Claim. A junction at x = 0 collects minority carriers generated at a distance x by a beam modulated at angular frequency ω. In one-dimensional collection the current amplitude falls as exp(−ax/L) and the current lags the beam by bx/L, where a + ib = √(1 + iωτ) and L² = Dτ. The two slopes against x give L, τ and D separately.

Conventions. Oscillating quantities are real parts of a phasor times exp(iωt), with ω > 0, so a lag θ is a factor exp(−iθ). The neutral p-type region fills x > 0, and x = 0 is the edge of the depletion region. The electron diffusion coefficient D and lifetime τ are constants, and the neutral region has no electric field. The excess electron density n is zero at x = 0 and tends to zero far from the source.

Comment 1, on "one-dimensional"

Even for a point source, the collected current can follow from a one-dimensional equation. Let the beam enter a surface perpendicular to the junction plane, and let N(x,t) be n integrated over the cross-section at fixed x. Integrating the diffusion equation gives

∂N/∂t = D ∂²N/∂x² − N/τ + G(t) δ(x − ξ),

where G is the number of electrons generated per second and ξ is the source position. The lateral part of the diffusion term becomes D times the normal derivative of n, integrated along the edge of the cross-section. It vanishes if the surface has no recombination and n vanishes far away sideways. These are the premises behind "one-dimensional". A surface recombination velocity S would add −S∮n ds, which N alone does not determine.

Comment 2, on "modulated"

A blanked beam is switched on and off; it is not a sine wave. Let it generate G₀ electrons per second during half of each period and none during the other half. With t = 0 at the middle of an on-interval, the component at ω is G₁ cos ωt, with G₁ = 2G₀/π. The equation for N is linear, so this component alone produces the current at ω.

Comment 3, on "falls as": three functions suffice

Away from the source the phasor of N obeys N″ = κ²N, with κ = √(1 + iωτ)/L and Re κ > 0. An exact model can therefore be built from three basis functions:

0 < x < ξ: N = A exp(−κx) + B exp(κx)
x > ξ: N = C exp(−κ(x − ξ))

Three conditions fix the coefficients:

collection at x = 0: A + B = 0
continuity at ξ: A exp(−κξ) + B exp(κξ) = C
source at ξ: Dκ[−A exp(−κξ) + B exp(κξ) + C] = G₁

The third follows from integrating the equation across the source. Putting A = −B into the second gives C = B[exp(κξ) − exp(−κξ)]. The third then reduces to 2DκB exp(κξ) = G₁, so

B = G₁ exp(−κξ)/(2Dκ).

With q the elementary charge, and current counted positive for electrons entering the junction, the current phasor is

I₁ = qD N′(0) = qDκ(B − A) = 2qDκB = qG₁ exp(−κξ).

The growing exponential is needed between junction and source, but it leaves a single decaying exponential in the current.

Comment 4, on "a + ib"

Squaring a + ib gives a² − b² = 1 and 2ab = ωτ. With s = √(1 + ω²τ²), the root with a > 0 is

a = √((s + 1)/2), b = √((s − 1)/2).

Since ab > 0, b is positive and the current lags. Writing κ = (a + ib)/L turns the result of Comment 3 into

I₁/(qG₁) = exp(−aξ/L) exp(−ibξ/L),

which is the claim, with ξ in the role of x.

Comment 5: the model in numbers

Take a model doped semiconductor with an assumed lifetime of 2 ns and an assumed diffusion coefficient of 50 cm²/s. Then L = 3.16 µm. For a blanking period of 10 ns, ωτ = 1.26, a = 1.14 and b = 0.550.

Solving the three conditions numerically as a complex matrix equation, and separately evaluating the claim, gives:

Source at 2 µm
three functions: relative amplitude 0.4858, lag 0.3481 rad
claim: relative amplitude 0.4858, lag 0.3481 rad

Source at 6 µm
three functions: relative amplitude 0.1147, lag 1.044 rad
claim: relative amplitude 0.1147, lag 1.044 rad

The relative amplitude is |I₁|/(qG₁). The two routes agree because the three functions span the solution that meets all the conditions.

Comment 6, on "separately"

Let the detection chain multiply the current by a complex factor that does not depend on beam position. Two positions a distance Δ apart then give slopes free of that factor and of G₁:

α = (fall in ln amplitude)/Δ = a/L
β = (rise in lag)/Δ = b/L

Phase is read modulo 2π, so Δ is chosen to keep the rise in lag between 0 and 2π. From Comment 4, α² − β² = 1/L² and 2αβ = ωτ/L² = ω/D. Hence

L = 1/√(α² − β²), D = ω/(2αβ), τ = L²/D.

The amplitudes and lags from the three-function solution in Comment 5 give α = 0.361 µm⁻¹ and β = 0.174 µm⁻¹. These return L = 3.16 µm, D = 50 cm²/s and τ = 2 ns.

Two shortcuts fail. A steady beam has β = 0 and α = 1/L, which fixes the product Dτ but neither factor. With modulation, 1/α is L/a, here 2.77 µm, which is shorter than L because a > 1.

Comment 7: a source of finite size

Let the generation have a profile g(x − ξ) that moves rigidly with the beam and stays inside x > 0. Superposing the point-source results gives

I₁ = q exp(−κξ) ∫ g(y) exp(−κy) dy.

The integral does not depend on ξ. If it is nonzero, it changes the amplitude and phase at every position by the same factor and leaves both slopes unchanged. The inversion in Comment 6 therefore needs no knowledge of the profile.

Comment 8: which frequency to choose

Comment 6 gives τ = 2αβ/[ω(α² − β²)]. For small errors,

δτ/τ = s(δβ/β − δα/α), since (α² + β²)/(α² − β²) = a² + b² = s.

Suppose the sole error is an error δθ in the phase difference, with the same size at all frequencies. Then δβ/β = δθ L/(bΔ), and the size of the relative error in τ is

|δτ|/τ = (s/b)(L/Δ)|δθ|.

Here (s/b)² = 2s²/(s − 1). Its derivative with respect to s is 2s(s − 2)/(s − 1)², which changes from negative to positive at s = 2. The smallest error therefore occurs at ωτ = √3, where s/b = 2√2.

For the model this means a blanking period of 7.26 ns. With the two positions of Comment 5 and a phase error of 1°, the error in τ is 3.90 percent at that period, against 4.03 percent at 10 ns.

The blanking period is varied in the plot of this error, with the lifetime held at 2 ns, the diffusion coefficient at 50 cm²/s, the source positions at 2 and 6 µm, and the phase error at 1°. The minimum is broad, so the period need not be matched closely to the lifetime. Lengthening the period from the optimum by a given factor costs more accuracy than shortening it by the same factor.

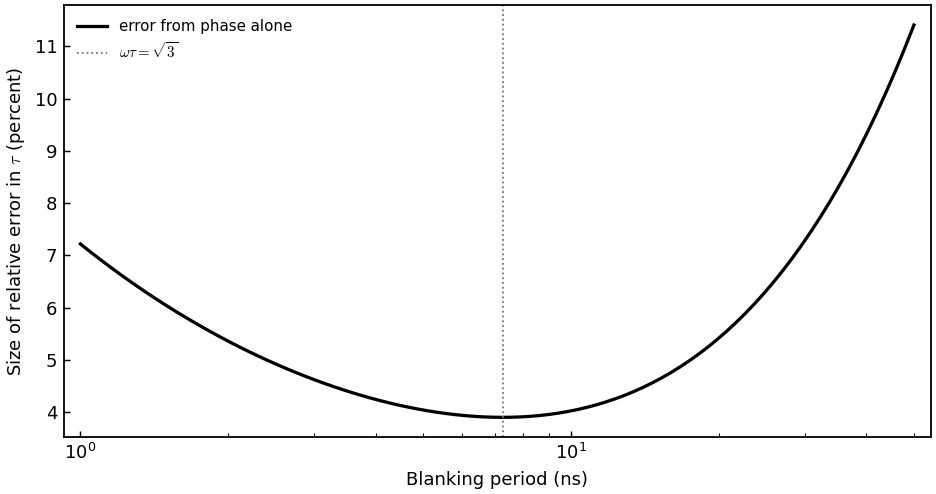

